Unequal thermal occupations in the Simon criterion: a photon–magnon pair

1. Conventions and the assumption

Two bosonic modes: 1 is a cavity photon mode, 2 is a magnon mode. Their annihilation operators are b₁ and b₂, with quadratures

xⱼ = (bⱼ + bⱼ†)/√2,  pⱼ = (bⱼ − bⱼ†)/(i√2).

So [xⱼ, pⱼ] = i, and the vacuum variance is 1/2. Put ξ = (x₁, p₁, x₂, p₂) and define Ω by [ξⱼ, ξₖ] = iΩⱼₖ. Displacements are local unitaries, so take all means zero. The covariance matrix is Vⱼₖ = ⟨ξⱼξₖ + ξₖξⱼ⟩/2. A Gaussian state has the Wigner function

W(ξ) = exp(−ξᵀV⁻¹ξ/2)/(4π²√(det V)).

The symplectic eigenvalues of V are the moduli of the eigenvalues of iΩV. Write ρ^Γ for the transpose of ρ on mode 2 in the position basis. The logarithmic negativity is E_N = ln ‖ρ^Γ‖₁, with the trace norm and the natural logarithm.

The Simon criterion is stated through ν, the smaller symplectic eigenvalue of the covariance of ρ^Γ. For a symmetric two-mode squeezed thermal state with occupation n and squeezing parameter r ≥ 0, ν takes the value

ν₀ = (n + 1/2) e^(−2r).  (1)

The assumption examined here is the symmetry: both modes hold the same thermal occupation before squeezing. Modes of different frequency at one temperature violate it.

2. Reflection and criterion

With x, y and p two-component vectors,

W(x, p) = π⁻² ∫ dy₁ dy₂ ⟨x + y|ρ|x − y⟩ e^(−2ip·y).

Partial transposition exchanges x₂ + y₂ and x₂ − y₂ in the matrix element. Substituting y₂ → −y₂ restores the matrix element and reverses the sign of p₂ in the exponent:

W^Γ(x₁, p₁, x₂, p₂) = W(x₁, p₁, x₂, −p₂).

A Gaussian therefore stays Gaussian, with covariance Ṽ = ΛVΛ, Λ = diag(1, 1, 1, −1).

By Williamson's theorem a symplectic map brings Ṽ to diag(ν₊, ν₊, ν, ν), with ν₊ ≥ ν > 0. The map is carried by a unitary, which keeps the spectrum of ρ^Γ. The transformed operator is a product of two one-mode operators. By the generating function of the Laguerre polynomials, an isotropic Gaussian of variance w is the Wigner function of

(1 − q) Σₖ qᵏ |k⟩⟨k|,  q = (w − 1/2)/(w + 1/2),

where |k⟩ are the number states, k = 0, 1, 2, …

For w ≥ 1/2 the operator is positive and has trace norm 1. For w < 1/2, q is negative, the odd eigenvalues are negative, and the trace norm is (1 − q)/(1 + q) = 1/(2w).

Reflection keeps the determinant, and a physical state has √(det V) ≥ 1/4. Hence ν₊ν ≥ 1/4 and ν₊ ≥ 1/2. The factor with ν₊ is positive, which leaves

E_N = max(0, −ln(2ν)).  (2)

A separable state is a mixture of product states. Transposing one factor of each product gives another state, so separability requires ν ≥ 1/2. For Gaussian states of two modes the converse holds as well (Simon's theorem). Thus such a state is separable if and only if ν ≥ 1/2.

No step of this section used equal occupations.

3. The state with two occupations

Premises:

(a) Both modes are harmonic and start in uncorrelated thermal states with occupations n₁ ≤ n₂.

(b) A pump at the sum of the mode frequencies is modelled by the interaction-picture Hamiltonian H = iħg(b₁†b₂† − b₁b₂), with g > 0.

(c) The pump acts for a time t, with no damping during that time. Put r = gt.

The Heisenberg equations give b₁ → b₁ cosh r + b₂† sinh r, that is

x₁ → x₁ cosh r + x₂ sinh r,
p₁ → p₁ cosh r − p₂ sinh r,

and the same with 1 and 2 exchanged. The initial variances are vⱼ = nⱼ + 1/2. Define

n = (n₁ + n₂)/2,  s = n + 1/2,  δ = (n₂ − n₁)/2,  η = δ/s.

Then v₁ = s − δ, v₂ = s + δ and 0 ≤ η < 1. The nonzero second moments after the pulse are

⟨x₁²⟩ = ⟨p₁²⟩ = A = s cosh 2r − δ,
⟨x₂²⟩ = ⟨p₂²⟩ = B = s cosh 2r + δ,
⟨x₁x₂⟩ = −⟨p₁p₂⟩ = C = s sinh 2r.

The reflection turns ⟨p₁p₂⟩ into +C. The x block and the p block of Ṽ are then the same matrix,

M = [[A, C], [C, B]].

One rotation, applied to (x₁, x₂) and to (p₁, p₂), is symplectic and diagonalises both blocks. So the symplectic eigenvalues of Ṽ are the ordinary eigenvalues of M.

For this family the converse in Simon's theorem follows directly. Since Λ is orthogonal, V also has the ordinary eigenvalues ν₊ and ν. If ν ≥ 1/2, V minus the vacuum covariance is positive semidefinite. W is then the vacuum Wigner function averaged over a Gaussian probability distribution of displacements. This is a mixture of products of coherent states, hence separable.

4. Where the symmetry enters

The smaller eigenvalue of M is the minimum of its quadratic form over unit vectors (cos θ, −sin θ):

Q(θ) = s cosh 2r − δ cos 2θ − C sin 2θ.  (3)

In the unreflected state, Q(θ) is the variance of x₁ cos θ − x₂ sin θ, and also that of p₁ cos θ + p₂ sin θ.

With δ = 0 the diagonal entries of M are equal, and the minimum lies at θ = π/4 for every r > 0. There

Q(π/4) = s(cosh 2r − sinh 2r) = s e^(−2r),

which is (1). This is the step that uses the symmetry: it fixes equal weights for the two modes.

For δ > 0, Q(π/4) keeps the value s e^(−2r), but π/4 is no longer the minimum. From here on ν₀ means (1) with n the mean occupation. As a trial value of Q it obeys ν ≤ ν₀. A state that (1) declares entangled is therefore entangled. A state that (1) declares separable has to be checked again.

5. Dropping the symmetry

Take r > 0 and define

ε = δ/C = η/sinh 2r.

Minimising (3) gives θ = π/4 − (1/2) arctan ε. The less occupied mode gets the larger weight. The eigenvalues are

ν = s cosh 2r − √(C² + δ²),
ν₊ = s cosh 2r + √(C² + δ²).  (4)

They are even in δ, so at fixed mean occupation there is no linear correction. The angle moves at first order in ε, and the minimum at second order.

First correction. Write ν = ν₀ − C(√(1 + ε²) − 1) and expand. The binomial series converges for ε < 1:

ν = ν₀ − δ²/(2s sinh 2r) + O(Cε⁴).  (5)

Remainder. Rationalising the root gives ν₀ − ν = δ²/[C(1 + √(1 + ε²))]. The ratio of the shift in (5) to the full shift is therefore

(1 + √(1 + ε²))/2,

which lies between 1 and 1 + ε²/4. So (5) overstates the shift by a fraction of at most ε²/4.

Negativity. Define Δ = ln(ν₀/ν) and E₀ = max(0, −ln(2ν₀)). When ν₀ ≤ 1/2, equation (2) gives E_N = E₀ + Δ. From (4),

Δ = −2r − ln[cosh 2r − √(sinh² 2r + η²)].  (6)

This depends on the occupations through η alone, and it increases with η. Its leading term in η is

Δ₁ = η²/(1 − e^(−4r)).  (7)

At fixed mean occupation and fixed squeezing, imbalance raises the negativity of an entangled state.

Dependence on r. Differentiating (4) gives ∂(ln ν)/∂r = −2/√(1 + ε²). Hence

∂Δ/∂r = −2 + 2/√(1 + ε²),

which is negative for δ > 0. The two ends are as follows.

At r = 0, ν = v₁ and Δ = −ln(1 − η). This is linear in η for small η. The expansion (5) does not reach this end, since ε exceeds 1 once sinh 2r < η.

For r → ∞, use ν₊ν = s² − δ² = v₁v₂ and ν₊e^(−2r) → s. Then

ν e^(2r) → 2v₁v₂/(v₁ + v₂),  Δ → −ln(1 − η²).  (8)

The harmonic mean of the two initial variances replaces their arithmetic mean. Strong squeezing does not remove the correction.

Since Δ falls monotonically between these ends,

v₁e^(−2r) ≤ ν ≤ [2v₁v₂/(v₁ + v₂)] e^(−2r) ≤ ν₀.

The lower bound is (1) with n₁ in place of the mean. It differs from ν₀ by δe^(−2r), so that choice of n brings an error of first order in δ, and it overstates the entanglement.

6. The entanglement threshold

By (4), ν < 1/2 means s cosh 2r − 1/2 < √(C² + δ²). Both sides are non-negative, because s ≥ 1/2. Squaring, and using cosh² 2r − sinh² 2r = 1, gives

s cosh 2r > s² − δ² + 1/4.

Insert cosh 2r = 1 + 2 sinh² r and (s − 1/2)² − δ² = n₁n₂. The state is entangled if and only if r > r_c, where

sinh² r_c = n₁n₂/(n₁ + n₂ + 1).  (9)

The symmetric formula (1) puts the threshold at r₀ = (1/2) ln(2n + 1). The two are related by

cosh 2r_c = cosh 2r₀ − δ²/s.

Expand about r₀ and use s sinh 2r₀ = n(n + 1):

r_c = r₀ − δ²/[2n(n + 1)] + O(δ⁴).  (10)

Since n₁n₂ = n² − δ², equation (9) has a square-root branch point at δ = n. The expansion parameter of the threshold is thus δ/n, while that of ν is ε. At the branch point n₁ = 0 and r_c = 0: with one mode initially in its vacuum, any r > 0 entangles the pair, whatever the occupation of the other.

7. Size in a photon–magnon model

Model a cavity containing a YIG sample by one photon mode of angular frequency ω₁ and one magnon mode of angular frequency ω₂ < ω₁, under premises (a) to (c). Both start at temperature T. With yⱼ = ħωⱼ/(2k_B T), the Bose distribution gives

nⱼ = 1/(e^(2yⱼ) − 1),  vⱼ = (1/2) coth yⱼ.

The addition theorem for sinh then gives

η = sinh(y₁ − y₂)/sinh(y₁ + y₂).  (11)

As T → 0, η falls as e^(−2y₂). Because (sinh y)/y increases with y,

η < (ω₁ − ω₂)/(ω₁ + ω₂),  (12)

and the bound is approached as T → ∞. Inserted in (6), it caps Δ at all temperatures.

Assumed parameters: ω₁/2π = 10 GHz, ω₂/2π = 5 GHz and r = 0.5. All numbers below belong to this model and are not measured properties of YIG.

At T = 200 mK the occupations are n₁ = 0.0998 and n₂ = 0.431. Then s = 0.765, δ = 0.166, η = 0.216 and ε = 0.184. The optimal ratio of magnon weight to photon weight is tan θ = 0.833, against 1 in the symmetric case.

Eigenvalue:
symmetric formula (1): ν₀ = 0.2816
with the first correction (5): 0.2663
full expression (4): ν = 0.2665

The first correction overstates the shift by 0.841 %, within the bound ε²/4 = 0.848 %.

Negativity: E₀ = 0.574 and E_N = 0.629. The difference is Δ = 0.0552, or 9.6 % of E₀. The leading term (7) gives Δ₁ = 0.0542. By (8), stronger squeezing would lower Δ toward 0.0480. Using the photon occupation for n in (1) would give a negativity of 0.818.

Threshold: r₀ = 0.213. The first correction (10) lowers it to 0.172, and (9) gives r_c = 0.167. Between r_c and r₀ the symmetric formula gives the wrong verdict. For an assumed weaker pulse with r = 0.2, it gives ν₀ = 0.513, above 1/2. The full value is ν = 0.472, below 1/2, so the state is entangled, with E_N = 0.0573.

The lowering of the threshold from r₀ to r_c appears when the negativity is plotted against r at T = 200 mK, with n₁ = 0.0998 and n₂ = 0.431 held fixed. The full result leaves zero at r_c, while E₀ stays zero up to r₀ and then runs below it by Δ, a gap that narrows slowly but does not close. Using the photon occupation in (1) errs the other way: entanglement sets in too early and is overstated from there on.

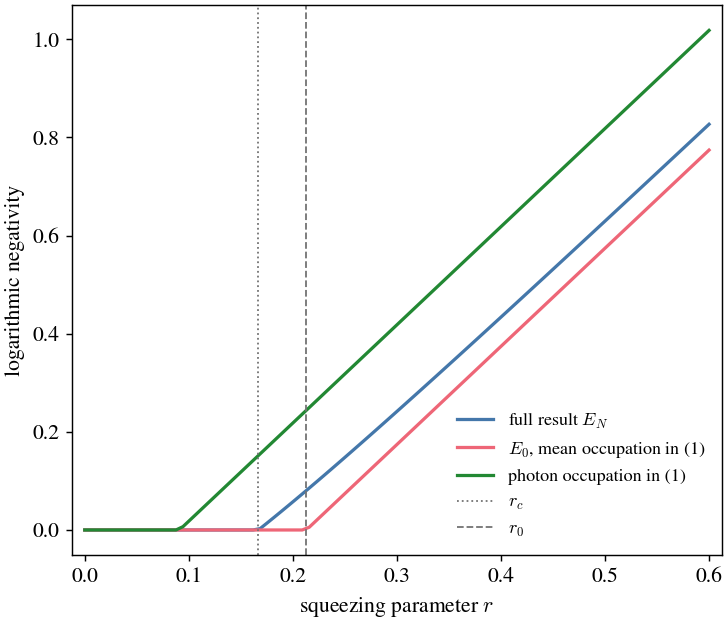

Temperature dependence. E₀, Δ₁ and Δ are taken at r = 0.5; ν₀ < 1/2 in every row, so E_N = E₀ + Δ.

T (mK) | η | E₀ | Δ₁ | Δ | r₀ | r_c
50 | 0.00817 | 0.992 | 7.72 × 10⁻⁵ | 7.72 × 10⁻⁵ | 0.00417 | 7.47 × 10⁻⁴
100 | 0.0826 | 0.897 | 0.00789 | 0.00791 | 0.0513 | 0.0273
200 | 0.216 | 0.574 | 0.0542 | 0.0552 | 0.213 | 0.167
400 | 0.297 | 0.0263 | 0.102 | 0.106 | 0.487 | 0.432

Across these rows, cooling shrinks Δ but enlarges the relative error of the threshold. To see the second trend, let both occupations be small. Then r₀ ≈ n, r_c ≈ √(n₁n₂) and nⱼ ≈ e^(−2yⱼ), so

r_c/r₀ ≈ 1/cosh(y₁ − y₂),

which tends to zero as T → 0. At 50 mK this estimate is 0.180, and (9) gives the ratio 0.179.

The right side of (9) increases with each occupation, so at fixed r there is a single temperature above which the state is separable. For r = 0.5 the symmetric formula places it at 412 mK. The full condition places it at 466 mK, higher by 13 %.

Dependence on detuning. For the assumed frequencies, (12) gives η < 0.333, so Δ < 0.135 at r = 0.5 for every T. For an assumed magnon frequency of 9.9 GHz, with the same photon frequency and the same r, the cap falls to Δ < 2.9 × 10⁻⁵. For equal frequencies at a common temperature δ = 0, and (1) holds without correction.